# Critical-dimension scattering from a trapezoidal line grating

A grating consists of $N$ identical parallel lines of length $L$. The lines run along $y$ and repeat along $x$ with pitch $p$, and $z$ is the height above a flat substrate. The cross-section of a line is a symmetric trapezoid of base width $w$, height $h$ and sidewall angle $b$. The angle is measured from the $z$ axis and is positive when the line narrows towards its top. With $t=\tan b$, the line centred on $x=0$ occupies

$$|x|\le a(z)=\frac w2-zt,\qquad 0\le z\le h .$$

Its top width is $w_t=w-2ht$ and its width at half height is $\bar w=w-ht$. Both $w$ and $w_t$ lie between $0$ and $p$, so the lines have flat tops and do not touch.

The scattering is elastic and is treated in the first Born approximation, without absorption or refraction. The lines stand in vacuum and have a uniform, real scattering-length density $\rho$. For neutrons, $\rho$ is the coherent nuclear scattering length per unit volume. For X-rays polarised along $y$ and scattered in the $xz$ plane by electrons treated as free, its magnitude is $r_en_e$, where $r_e$ is the classical electron radius and $n_e$ the electron density. With wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and scattering vector $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, the cross-section is

$$\frac{d\sigma}{d\Omega}=|A|^2,\qquad A(\mathbf q)=\rho\int_{\rm lines}e^{-i\mathbf q\cdot\mathbf r}\,d^3r .$$

The substrate is uniform and unbounded in $x$ and $y$. It therefore scatters at $q_x=q_y=0$, and we work at $q_x\neq0$. Throughout, $\operatorname{sinc}x=(\sin x)/x$, with $\operatorname{sinc}0=1$.

## Problem 1. Where the intensity lies

Separate the amplitude into a factor for the cross-section of one line and factors for the length and the repetition of the lines. Find the scattering cross-section for large $N$ and $L$.

**Solution.** Let line $n$ be centred on $x=np$, with $n=0,\dots,N-1$, and extend over $|y|\le L/2$. Shifting a line by $np$ multiplies its amplitude by $e^{-iq_xnp}$, so

$$A=\rho\,F(q_x,q_z)\;L\operatorname{sinc}\frac{q_yL}{2}\;\sum_{n=0}^{N-1}e^{-iq_xnp},$$

where the form factor, which has the dimension of an area, is

$$F(q_x,q_z)=\int_0^h dz\,e^{-iq_zz}\int_{-a(z)}^{a(z)}dx\,e^{-iq_xx}. \tag{1}$$

The sum is a geometric series, with squared modulus

$$\left|\sum_{n=0}^{N-1}e^{-iq_xnp}\right|^2=\frac{\sin^2(Nq_xp/2)}{\sin^2(q_xp/2)} .$$

This function has peaks of height $N^2$ at

$$q_x=\frac{2\pi m}{p},\qquad m\ \text{an integer}, \tag{2}$$

and its first zeros lie $2\pi/(Np)$ to either side of each peak. To integrate it over one period $2\pi/p$, write it as a double sum over lines. The cross terms integrate to zero and the $N$ diagonal terms give $2\pi N/p$. Likewise, $L^2\operatorname{sinc}^2(q_yL/2)$ has the integral $2\pi L$ and a width proportional to $1/L$. For large $N$ and $L$ both factors become delta functions with these weights:

$$\frac{d\sigma}{d\Omega}=\frac{4\pi^2NL}{p}\,\rho^2|F|^2\,\delta(q_y)\sum_m\delta\!\left(q_x-\frac{2\pi m}{p}\right). \tag{3}$$

The intensity lies on rods parallel to $q_z$, one for each order $m$. The spacing of the rods gives the pitch, and the variation along them carries the shape of the line.

## Problem 2. Scanning a rod

The beam passes through the sample, which can be rotated about $y$. In the frame of the sample write

$$\mathbf k_{\rm in}=k(-\sin\omega,\,0,\,\cos\omega),\qquad \mathbf k_{\rm out}=k(\sin\gamma,\,0,\,\cos\gamma),$$

with $|\omega|,|\gamma|<\pi/2$. The scattering angle is $2\theta=\omega+\gamma$. Find the point of rod $m$ that is seen at rotation $\omega$, and the fraction of the incident power that goes into this order.

**Solution.** Subtracting the wave vectors and using (2) gives

$$\sin\gamma+\sin\omega=\frac{m\lambda}{p},\qquad q_z=k(\cos\gamma-\cos\omega). \tag{4}$$

The first equation fixes the exit angle and the second then fixes $q_z$. With $\gamma=2\theta-\omega$, the sum-to-product formulas turn the two components into

$$q_x=2k\sin\theta\cos(\omega-\theta),\qquad q_z=2k\sin\theta\sin(\omega-\theta). \tag{5}$$

Hence $q_z/q_x=\tan(\omega-\theta)$, and rotating the sample moves the observed point along the rod. In the symmetric setting $\omega=\theta$ we have $q_z=0$ and

$$2p\sin\theta=m\lambda. \tag{6}$$

The power in the order is the incident flux times the integral of (3) over solid angle. The projection of a solid-angle element on the $xy$ plane is $\cos\gamma\,d\Omega$, so $d\Omega=dq_x\,dq_y/(k^2\cos\gamma)$. The power that strikes the grating is the flux times the projected area $NpL\cos\omega$. The ratio of the two powers is the efficiency

$$\eta_m=\left(\frac{\lambda\rho}{p}\right)^2\frac{|F|^2}{\cos\omega\cos\gamma}.$$

We remove the geometrical factor by defining the reduced intensity

$$I_m(q_z)=\eta_m\cos\omega\cos\gamma=\left(\frac{\lambda\rho}{p}\right)^2\left|F\!\left(\frac{2\pi m}{p},q_z\right)\right|^2. \tag{7}$$

## Problem 3. The form factor of a trapezoid

Evaluate (1), show that it is a sum of two sinc terms, and find $|F|^2$. Check the result for vertical walls and for $\mathbf q\to0$.

**Solution.** The integral over $x$ is $(e^{iq_xa}-e^{-iq_xa})/(iq_x)$, so

$$F=\frac{2}{q_x}\int_0^h\sin\!\left[q_x\left(\frac w2-zt\right)\right]e^{-iq_zz}\,dz. \tag{8}$$

Keep the two exponentials apart. The first comes from the left wall, $x=-a$, and the second from the right wall, $x=+a$:

$$F=\frac{1}{iq_x}\left[e^{iq_xw/2}\int_0^he^{-i(q_z+q_xt)z}dz-e^{-iq_xw/2}\int_0^he^{-i(q_z-q_xt)z}dz\right].$$

Each integral has the form

$$\int_0^he^{-i\kappa z}dz=h\,e^{-i\kappa h/2}\operatorname{sinc}\frac{\kappa h}{2}.$$

The phase factors $e^{\mp iq_xth/2}$ combine with $e^{\pm iq_xw/2}$ and replace the base width by the width at half height. Introduce the dimensionless variables

$$u=\frac{q_zh}{2},\qquad v=\frac{q_xht}{2},\qquad \phi=\frac{q_x\bar w}{2},$$

and write $S_\pm=\operatorname{sinc}(u\pm v)$. Then

$$F=\frac{h}{iq_x}\,e^{-iu}\left(e^{i\phi}S_+-e^{-i\phi}S_-\right). \tag{9}$$

The term $S_-$ is centred on $q_z=+q_x\tan b$ and the term $S_+$ on $q_z=-q_x\tan b$. Both are real, so

$$|F|^2=\frac{h^2}{q_x^2}\,G,\qquad G=S_+^2+S_-^2-2S_+S_-\cos2\phi. \tag{10}$$

Using $\cos2\phi=\cos^2\phi-\sin^2\phi$, the shape function $G$ can also be written as a sum of squares:

$$G=(S_++S_-)^2\sin^2\phi+(S_+-S_-)^2\cos^2\phi. \tag{11}$$

Reversing $u$ exchanges $S_+$ and $S_-$, so the intensity on each rod is even in $q_z$.

For vertical walls, $v=0$ and $S_+=S_-$. Equation (9) becomes $F=wh\,e^{-iu}\operatorname{sinc}\phi\,\operatorname{sinc}u$, the product of the transforms of two intervals of lengths $w$ and $h$. For any wall angle, setting $q_z=0$ gives

$$F(q_x,0)=\bar wh\,\operatorname{sinc}\phi\,\operatorname{sinc}v. \tag{12}$$

As $q_x\to0$ this tends to $\bar wh$, the area of the trapezoid.

## Problem 4. Fringes and the height

Show that far out on a rod the intensity oscillates with period $2\pi/h$ in $q_z$, and locate the minima.

**Solution.** The zeros of $S_\pm$ lie at $u\pm v=n\pi$ with $n\ne0$. On either side of its central lobe, each term thus has zeros spaced by $\pi$ in $u$, or by $2\pi/h$ in $q_z$. To see how the two terms combine, bring them to a common denominator:

$$S_++S_-=\frac{2\,(u\sin u\cos v-v\cos u\sin v)}{u^2-v^2},$$

$$S_+-S_-=\frac{2\,(u\cos u\sin v-v\sin u\cos v)}{u^2-v^2}.$$

On a given rod $v$ and $\phi$ are fixed. For $u\to\infty$, equation (11) gives

$$u^2G=4\sin^2\phi\cos^2v\,\sin^2u+4\cos^2\phi\sin^2v\,\cos^2u+O(1/u).$$

Now $\phi+v=q_xw/2$ and $\phi-v=q_xw_t/2$. Define

$$s_0=\sin\frac{q_xw}{2},\qquad s_h=\sin\frac{q_xw_t}{2},$$

so that $s_0+s_h=2\sin\phi\cos v$ and $s_0-s_h=2\cos\phi\sin v$. The leading terms are $(s_0+s_h)^2\sin^2u+(s_0-s_h)^2\cos^2u$, and therefore

$$|F|^2=\frac{4}{q_x^2q_z^2}\left[s_0^2+s_h^2-2s_0s_h\cos q_zh+O(1/u)\right]. \tag{13}$$

Apart from the remainder, the bracket equals $|s_0-s_he^{-iq_zh}|^2$. It describes the interference of a wave from the base with a wave from the top, a distance $h$ apart. Provided $s_0s_h\neq0$, the spacing of the fringes tends to

$$\Delta q_z=\frac{2\pi}{h}. \tag{14}$$

The minima approach $q_zh=2\pi n$ when $s_0s_h>0$ and $q_zh=(2n+1)\pi$ when $s_0s_h<0$. The limiting period is thus common to the rods, while the fringes of two rods can be displaced by half a period. At finite $u$ the minima are found from (10).

## Problem 5. Ridges and the sidewall angle

Take $b>0$ and $m>0$. Interpret the lines $q_z=\pm q_x\tan b$ geometrically. For large $v$, find how far the intensity maximum on a rod lies from these lines.

**Solution.** The right wall is the plane $x+zt=w/2$, with outward normal $(\cos b,0,\sin b)$. The line $q_z=q_x\tan b$ runs along this normal, and the line $q_z=-q_x\tan b$ runs along the normal of the left wall. An elastic scattering vector normal to a plane describes mirror reflection in that plane. By (5), the two conditions are met at the rotations

$$\omega-\theta=\pm b .$$

The central lobes of $S_\pm$ cover $|u\pm v|<\pi$, and they cease to overlap when $v\ge\pi$. Since $v$ is proportional to $m$, the lobes move apart on successive rods and form two ridges in the $(q_x,q_z)$ plane.

The tail of one term displaces the maximum of the other. Put $u=v+\epsilon$ and let a prime denote $d/d\epsilon$. Near $\epsilon=0$,

$$S_-=1-\frac{\epsilon^2}{6}+O(\epsilon^4),\qquad S_+=O(1/v),\qquad S_+'=\frac{\cos(2v+\epsilon)}{2v}+O(v^{-2}).$$

From (10), the maximum satisfies

$$G'=2S_-S_-'+2S_+S_+'-2\cos2\phi\,(S_+'S_-+S_+S_-')=0 .$$

The first term is $-2\epsilon/3+O(\epsilon^3)$ and the others are at most of order $1/v$, so $\epsilon=O(1/v)$. Collecting the terms of this order gives

$$-\frac{2\epsilon}{3}-\frac{\cos2\phi\cos2v}{v}=O(v^{-2}),\qquad \epsilon=-\frac{3\cos2\phi\cos2v}{2v}+O(v^{-2}).$$

Define the apparent angle by $\tan b_{\rm app}=q_z/q_x$ at the maximum. Because $u/v=q_z/(q_x\tan b)$,

$$\tan b_{\rm app}=\tan b\left[1-\frac{3\cos2\phi\cos2v}{2v^2}+O(v^{-3})\right]. \tag{15}$$

The angle between the two ridges therefore tends to $2b$, with a deviation of order $m^{-2}$. On a ridge $G\to1$, so the intensity falls as $m^{-2}$. Midway between the ridges, (12) gives an intensity whose envelope falls as $m^{-4}$.

## Problem 6. From intensities to dimensions

Define $f=\bar w/p$ and $g=ht/p$.

(a) Find two changes of the profile that leave every $I_m(q_z)$ with $m\neq0$ unchanged.

(b) Obtain $f$ and $g$ from the ratios $R_2=I_2(0)/I_1(0)$ and $R_3=I_3(0)/I_1(0)$.

(c) Complete the determination of $h$, $b$ and $w$ with the position of one fringe minimum.

**Solution.** (a) On rod $m$ we have $\phi=\pi mf$ and $v=\pi mg$. The change $g\to-g$ at fixed $f$ and $h$ turns the line upside down. It exchanges $S_+$ and $S_-$ and leaves (11) unchanged. The change $f\to1-f$ at fixed $g$ and $h$ sends $\phi$ to $\pi m-\phi$, which preserves $\sin^2\phi$ and $\cos^2\phi$. The two changes together replace the lines by the spaces between them, so their combination is Babinet's principle for this grating.

These intensities consequently cannot decide the sign of $b$, nor distinguish $\bar w$ from $p-\bar w$. We take as additional premises that $b\ge0$ and $\bar w\le p/2$.

(b) Equations (7) and (12) give

$$I_m(0)=(\lambda\rho h)^2\,\frac{\sin^2\pi mf}{(\pi m)^2}\,\operatorname{sinc}^2\pi mg. \tag{16}$$

If $mf$ is an integer, order $m$ vanishes at $q_z=0$. By (11) the rest of that rod then has $G=(S_+-S_-)^2$, which is identically zero for vertical walls and nonzero for sloping ones.

The prefactor in (16) cancels in ratios. Put $X=\cos^2\pi f$ and $Y=\cos^2\pi g$. The identities $\sin2x=2\sin x\cos x$ and $\sin3x=(4\cos^2x-1)\sin x$ give

$$R_2=XY,\qquad R_3=\frac{(4X-1)^2(4Y-1)^2}{81}.$$

Let $\chi=\pm1$ be the sign of $(4X-1)(4Y-1)$. The square root of the second relation reads $16XY-4(X+Y)+1=9\chi\sqrt{R_3}$. The sum $T=X+Y$ is therefore

$$T=\frac{1+16R_2-9\chi\sqrt{R_3}}{4}. \tag{17}$$

With their sum and product known, $X$ and $Y$ are the roots of a quadratic. A positive top width means $g<f$, so $0\le g<f\le1/2$ and $Y>X$. This assigns the roots:

$$X=\frac{T-\sqrt{T^2-4R_2}}{2},\qquad Y=\frac{T+\sqrt{T^2-4R_2}}{2}. \tag{18}$$

Then $f=\pi^{-1}\arccos\sqrt X$ and $g=\pi^{-1}\arccos\sqrt Y$. A sign $\chi$ is admissible if it gives real roots with $0\le X<Y\le1$. If both signs are admissible, the two ratios leave two candidates to be compared with further intensities.

(c) Once $f$ and $g$ are known, $G$ is a known function of $u$ on every rod. Let $u_1$ be its first minimum at positive $u$ on a chosen rod, and let $q_z^{(1)}$ be the observed position of that minimum. Then

$$h=\frac{2u_1}{q_z^{(1)}},\qquad \tan b=\frac{gp}{h},\qquad w=(f+g)p,\qquad w_t=(f-g)p. \tag{19}$$

Neither $\rho$ nor the incident flux enters these expressions.

## Problem 7. A silicon dioxide grating

Model a grating of SiO$_2$ lines by the uniform trapezoids above, with an assumed electron density of 650 nm$^{-3}$. The lines are known to narrow towards the top and to be narrower than the spaces at half height. For X-rays of wavelength 0.0700 nm, take the following hypothetical readings.

- In the symmetric setting the first order appears at $2\theta=$ 0.000700 rad.
- At $q_z=0$ the ratios of reduced intensities are $R_2=$ 0.0855 and $R_3=$ 0.0314.
- The first minimum of the reduced intensity on rod $m=1$ occurs at a rotation $\omega$ of 34.1°.

(a) Find $p$, $w$, $h$ and $b$.

(b) Compare the fringes of the first rod with (14), and the maxima on rods 8, 16 and 24 with (15).

(c) Predict the efficiency of the first order in the symmetric setting.

**Solution.** (a) Equation (6) gives the pitch $p=$ 100.0 nm. The rods are spaced by $2\pi/p=$ 0.0628 nm$^{-1}$.

For $\chi=+1$, equation (17) gives $T=$ 0.193. The discriminant $T^2-4R_2$ is then −0.305, which is negative, so this sign is excluded. For $\chi=-1$ we find $T=$ 0.9907, and (18) gives $X=$ 0.0955 and $Y=$ 0.895. Hence $f=$ 0.400 and $g=$ 0.105. The width at half height is $\bar w=$ 40.0 nm, and each wall moves inwards by $ht=$ 10.5 nm between base and top.

On the first rod, $\phi=$ 1.257 and $v=$ 0.330. Solving $dG/du=0$ numerically with these values in (10) places the first minimum at $u_1=$ 3.185. At the stated rotation, (4) gives an exit angle $\gamma$ of -34.05° and $q_z^{(1)}=$ 0.0425 nm$^{-1}$. Equation (19) now completes the profile.

| Dimension | Value |
|---|---|
| Pitch $p$ | 100.0 nm |
| Base width $w$ | 50.5 nm |
| Top width $w_t$ | 29.5 nm |
| Height $h$ | 149.9 nm |
| Sidewall angle $b$, from the vertical | 4.01° |

(b) On the first rod $s_0s_h=$ 0.800, which is positive, so the minima approach $q_zh=2\pi n$. Applying this limiting rule to the first minimum would give a height of 147.8 nm, too small by 1.4 percent. The second minimum of (10) lies at $u_2=$ 6.305. The two minima are separated by 0.0416 nm$^{-1}$, against the limiting period $2\pi/h=$ 0.0419 nm$^{-1}$.

For the ridges, we maximise (10) numerically near $u=v$ and convert the position to an angle through $\tan b_{\rm app}=(u/v)\tan b$. The last column is (15) without its remainder.

| Order $m$ | $v$ | $b_{\rm app}$ from (10) | $b_{\rm app}$ from (15) |
|---|---|---|---|
| 8 | 2.64 | 3.77° | 3.86° |
| 16 | 5.27 | 3.93° | 3.93° |
| 24 | 7.91 | 3.93° | 3.93° |

The central lobes still overlap on rod 8, where $v<\pi$, and are separate on rods 16 and 24. The maxima of rod 24 lie at $\omega-\theta=\pm b_{\rm app}$, and reading the sidewall angle directly from them gives an error of magnitude 0.079°.

How clearly does a scan along one rod show the sidewall angle? The figure plots the shape function $G$ of (10), which is proportional to $m^2I_m$, against the rotation $\omega-\theta$ on rods 8, 16 and 24, for the profile found in (a) with $f=$ 0.400, $g=$ 0.105 and $b=$ 4.01°. Each rod has two main maxima, one from each wall, which narrow as the order rises and lie close to the mirror settings $\omega-\theta=\pm b$.

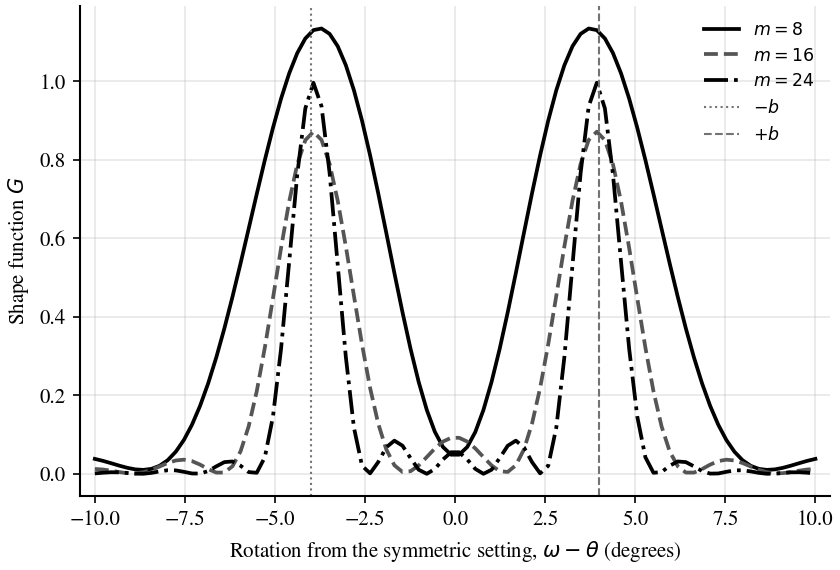

(c) The assumed electron density gives $\rho=r_en_e=$ 0.00183 nm$^{-2}$, so that $\lambda\rho h=$ 0.0192. In the symmetric setting $\omega=\gamma=\theta$, and (7) and (16) give

$$\eta_1=\left(\frac{\lambda\rho h}{\pi\cos\theta}\right)^2\sin^2\pi f\,\operatorname{sinc}^2\pi g .$$

The model grating sends a fraction 3.26 × 10⁻⁵ of the incident power into the first order.